\section{Reorganization energy and disorder from the optical bands of oxide defect pairs}

\subsection{Model and conventions}

A model memory oxide contains pairs of defect sites that share one transferable electron. In state 1 the electron is on the donor site, and in state 2 it is on the acceptor site. The lattice is described by classical harmonic coordinates $q_i$ with force constants $k_i$, which are the same in both electronic states. The transfer shifts each equilibrium position by $d_i$:
\begin{equation}
U_1=\sum_i\tfrac12 k_iq_i^2,\qquad
U_2=\Delta G^0+\sum_i\tfrac12 k_i(q_i-d_i)^2 .
\label{eq:surfaces}
\end{equation}
Both states are taken as nondegenerate. Equal force constants give them equal classical configuration integrals, so the difference between the two minima is also the free energy difference $\Delta G^0$. The electronic coupling is taken as weak: it causes the optical transitions, and its effect on the energies is dropped. The parameters $\Delta G^0$, $k_i$ and $d_i$ do not depend on temperature.

The reorganization energy is the work needed to displace the lattice from one equilibrium configuration to the other without moving the electron,
\begin{equation}
\lambda=\sum_i\tfrac12k_id_i^2 .
\end{equation}

The nuclei stand still during a transition, so the photon energy $E=h\nu$ equals the vertical gap $X=U_2-U_1$. The transition moment and the refractive index are constant across each band. The absorption coefficient is corrected for stimulated emission and divided by $E$. The emitted photon rate per unit photon energy is divided by $E^3$. With these reductions, each band is proportional to the probability density of the gap in its initial state, taken at $X=E>0$. All peak positions and widths below refer to reduced bands. Emission starts after the lattice has reached equilibrium in state 2.

\subsection{Gap statistics}

Subtracting the two surfaces in \eqref{eq:surfaces} removes the quadratic terms:
\begin{equation}
X=\Delta G^0+\lambda-\sum_i k_id_iq_i .
\label{eq:gap}
\end{equation}
In state 1 the coordinates are independent Gaussian variables with mean zero and variance $k_BT/k_i$. In state 2 their means are $d_i$ and their variances are unchanged. The sum in \eqref{eq:gap} has mean zero in state 1 and mean $\sum_ik_id_i^2=2\lambda$ in state 2. The band maxima are therefore
\begin{equation}
E_{\rm abs}=\Delta G^0+\lambda,\qquad
E_{\rm em}=\Delta G^0-\lambda,
\label{eq:peaks}
\end{equation}
provided that both are positive. Their separation, the Stokes shift, is $2\lambda$.

The variances of independent terms add, which gives the same result in both states:
\begin{equation}
\sigma^2=\sum_i k_i^2d_i^2\,\frac{k_BT}{k_i}=2\lambda k_BT .
\label{eq:variance}
\end{equation}
A Gaussian falls to half its maximum at a distance $\sigma\sqrt{2\ln2}$ from its centre. The full width at half maximum is thus
\begin{equation}
W=\sqrt{8\ln2}\,\sigma=\sqrt{16\ln2\;\lambda k_BT}.
\label{eq:fwhm}
\end{equation}

In a disordered film, let $\Delta G^0$ vary from pair to pair as a Gaussian variable with mean $\Delta_0$ and variance $s^2$, while $\lambda$ is the same for all pairs. Every pair is initially in state 1. Excitation is independent of the offset, and emission is recorded before the distribution of offsets among the excited pairs has changed. The static variation is then independent of the thermal one. The maxima are given by \eqref{eq:peaks} with $\Delta_0$ in place of $\Delta G^0$, and the width obeys
\begin{equation}
\frac{W^2}{8\ln2}=2\lambda k_BT+s^2 .
\label{eq:disorder}
\end{equation}
The temperature dependence of the width thus separates the lattice contribution from the disorder.

\subsection{The inverse problem}

The following readings are made for this exercise and rounded as data are. The quoted errors are independent standard uncertainties. At 300 K a disordered film of the model oxide has the band maxima
\begin{equation}
E_{\rm abs}=2.90\pm0.01\ \mathrm{eV},\qquad
E_{\rm em}=1.31\pm0.01\ \mathrm{eV}.
\end{equation}
The width of its absorption band is read at five temperatures, each time with a standard uncertainty $u_W=0.004$ eV. The first two columns of the table give these readings. The last two columns are derived from them below.

\begin{center}
\begin{tabular}{cccc}
$T$ (K) & $W$ (eV) & $y$ (eV$^2$) & $u(y)$ (eV$^2$)\\ \hline
300 & 0.532 & 0.0510 & 0.00077\\
350 & 0.571 & 0.0588 & 0.00082\\
400 & 0.600 & 0.0649 & 0.00087\\
450 & 0.630 & 0.0716 & 0.00091\\
500 & 0.664 & 0.0795 & 0.00096
\end{tabular}
\end{center}

A second, ordered film contains pairs of equivalent sites. At 300 K its absorption band has its maximum at $\tilde\nu_{\max}=6400\pm50$ cm$^{-1}$ and a full width of $3870\pm40$ cm$^{-1}$.

Three questions are posed. What are $\lambda$, $\Delta_0$ and $s$ in the first film? Do its band positions and widths agree on $\lambda$? What are the reorganization energy and the thermal barrier in the second film, and does its width require disorder?

\subsection{Band positions}

Half the difference and half the sum of the maxima in \eqref{eq:peaks} give
\begin{equation}
\lambda_S=\tfrac12(E_{\rm abs}-E_{\rm em}),\qquad
\Delta_0=\tfrac12(E_{\rm abs}+E_{\rm em}).
\label{eq:invert}
\end{equation}
Let $u_E$ be the common standard uncertainty of the two maxima. For a linear combination of independent readings, the variances add with the squares of the coefficients:
\begin{equation}
u(\lambda_S)=u(\Delta_0)=\sqrt{\tfrac14u_E^2+\tfrac14u_E^2}=\frac{u_E}{\sqrt2}.
\end{equation}
The covariance of $\lambda_S$ and $\Delta_0$ is $\tfrac14(u_E^2-u_E^2)=0$. The readings yield
\begin{equation}
\lambda_S=0.795\pm0.007\ \mathrm{eV},\qquad
\Delta_0=2.105\pm0.007\ \mathrm{eV}.
\end{equation}
A common offset of the energy scale would cancel in $\lambda_S$ and enter $\Delta_0$ in full.

\subsection{Band widths}

With $x_i=2k_BT_i$ and $y_i=W_i^2/(8\ln2)$, equation \eqref{eq:disorder} becomes the straight line $y=\lambda x+s^2$. Its slope is a second estimate of $\lambda$ that makes no use of the band positions. Differentiating $y_i$ with respect to $W_i$ gives the uncertainty to first order,
\begin{equation}
u(y_i)=\frac{W_iu_W}{4\ln2}.
\end{equation}

Let $\bar x$ and $\bar y$ be the means over the five readings. Unweighted least squares gives the slope
\begin{equation}
\lambda_W=\sum_i c_iy_i,\qquad
c_i=\frac{x_i-\bar x}{\sum_j(x_j-\bar x)^2},
\label{eq:slope}
\end{equation}
and the errors of the independent readings carry through as
\begin{equation}
u(\lambda_W)=\left[\sum_i c_i^2u(y_i)^2\right]^{1/2}.
\end{equation}
The temperatures are taken as free of error. The result is
\begin{equation}
\lambda_W=0.809\pm0.032\ \mathrm{eV}.
\end{equation}

The estimates $\lambda_W$ and $\lambda_S$ differ by 0.014 eV. The standard uncertainty of this difference is $[u(\lambda_W)^2+u(\lambda_S)^2]^{1/2}=0.033$ eV, which is larger than the difference itself. Positions and widths therefore agree within the errors. Because $\lambda_S$ has the smaller uncertainty, it is adopted for the next step.

\subsection{The disorder variance}

With the slope fixed at $\lambda_S$, the unweighted least-squares intercept is
\begin{equation}
s^2=\bar y-\lambda_S\bar x .
\label{eq:intercept}
\end{equation}
The widths and the positions have independent errors, so for $n=5$ readings
\begin{equation}
u(s^2)^2=\frac1{n^2}\sum_iu(y_i)^2+\bar x^2u(\lambda_S)^2,
\qquad u(s)=\frac{u(s^2)}{2s}.
\end{equation}
The second relation is the first-order error of a square root. Inserting the data gives
\begin{equation}
s^2=0.0104\pm0.0006\ \mathrm{eV}^2,\qquad
s=0.102\pm0.003\ \mathrm{eV}.
\end{equation}
The term from $\lambda_S$ is the larger part of $u(s^2)^2$. More precise band positions would therefore reduce this error more than an equal relative improvement of the widths.

The line with slope $\lambda_S$ and intercept $s^2$ passes each of the five values $y_i$ at a distance smaller than $u(y_i)$.

The five values $y_i$ are compared with the line $y=\lambda_Sx+s^2$ and with its thermal part $\lambda_Sx$ alone, for $\lambda_S=0.795$ eV and $s^2=0.0104$ eV$^2$. The values follow the first line and lie well above the second at all five temperatures. The constant vertical distance between the two parallel lines is the disorder variance $s^2$, which is also the intercept of the upper line at $x=0$.

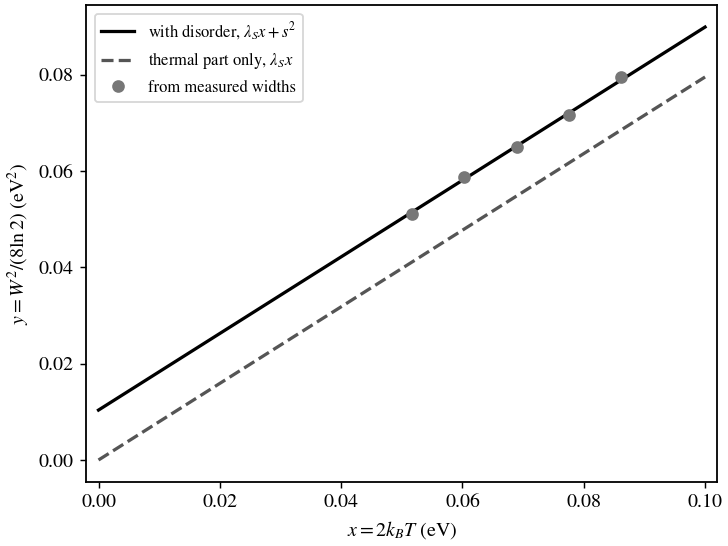

The need for the disorder term also follows from a single width. If $s$ is set to zero, equation \eqref{eq:fwhm} returns an apparent reorganization energy
\begin{equation}
\lambda_{\rm app}=\frac{W^2}{16\ln2\,k_BT}=\lambda+\frac{s^2}{2k_BT}.
\end{equation}
The first row of the table gives $\lambda_{\rm app}=0.987$ eV, with the uncertainty $u(y_1)/x_1=0.015$ eV. This exceeds $\lambda_S$ by more than ten combined standard uncertainties. A purely thermal width is thus incompatible with the measured Stokes shift.

\subsection{The symmetric pair}

For equivalent sites $\Delta G^0=0$, and \eqref{eq:peaks} gives an absorption maximum at $h\nu_{\max}=\lambda$. The thermal barrier follows from the free energy profile along the gap. Up to a constant, this profile is $-k_BT$ times the logarithm of the Gaussian density of $X$ in state 1:
\begin{equation}
G_1(X)=\frac{(X-\lambda)^2}{4\lambda}.
\end{equation}
The two surfaces have equal energy at $X=0$. The free energy needed to reach this condition from the minimum at $X=\lambda$ is
\begin{equation}
\Delta G^*=G_1(0)=\frac{\lambda}{4},\qquad
h\nu_{\max}=\lambda=4\Delta G^* .
\end{equation}
With $\lambda=hc\tilde\nu_{\max}$, the second film has
\begin{equation}
\lambda=0.793\pm0.006\ \mathrm{eV},\qquad
\Delta G^*=0.1984\pm0.0015\ \mathrm{eV}.
\end{equation}
The uncertainty of the barrier is one quarter of that of $\lambda$.

Dividing the width in \eqref{eq:fwhm} by $hc$ expresses it in wavenumbers and gives the Hush relation
\begin{equation}
(\Delta\tilde\nu)^2=\frac{16\ln2\,k_BT}{hc}\,\tilde\nu_{\max}.
\label{eq:hush}
\end{equation}
At 300 K the coefficient is 2310 cm$^{-1}$. The width predicted without disorder is proportional to the square root of $\tilde\nu_{\max}$, so its relative uncertainty is half that of $\tilde\nu_{\max}$:
\begin{equation}
\Delta\tilde\nu=3847\pm15\ \mathrm{cm}^{-1}.
\end{equation}
The measured width differs from this prediction by 23 cm$^{-1}$. The standard uncertainty of the difference is 43 cm$^{-1}$, so these data do not resolve a disorder variance in the second film.

\subsection{Inferred parameters}

\begin{center}
\begin{tabular}{lll}
Film & Parameter & Value (eV)\\ \hline
disordered & $\lambda$ & $0.795\pm0.007$\\
disordered & $\Delta_0$ & $2.105\pm0.007$\\
disordered & $s$ & $0.102\pm0.003$\\
ordered & $\lambda$ & $0.793\pm0.006$\\
ordered & $\Delta G^*$ & $0.1984\pm0.0015$
\end{tabular}
\end{center}

These values rest on classical harmonic modes, equal force constants in the two states, weak electronic coupling and, in the disordered film, a Gaussian spread of the offset at fixed $\lambda$.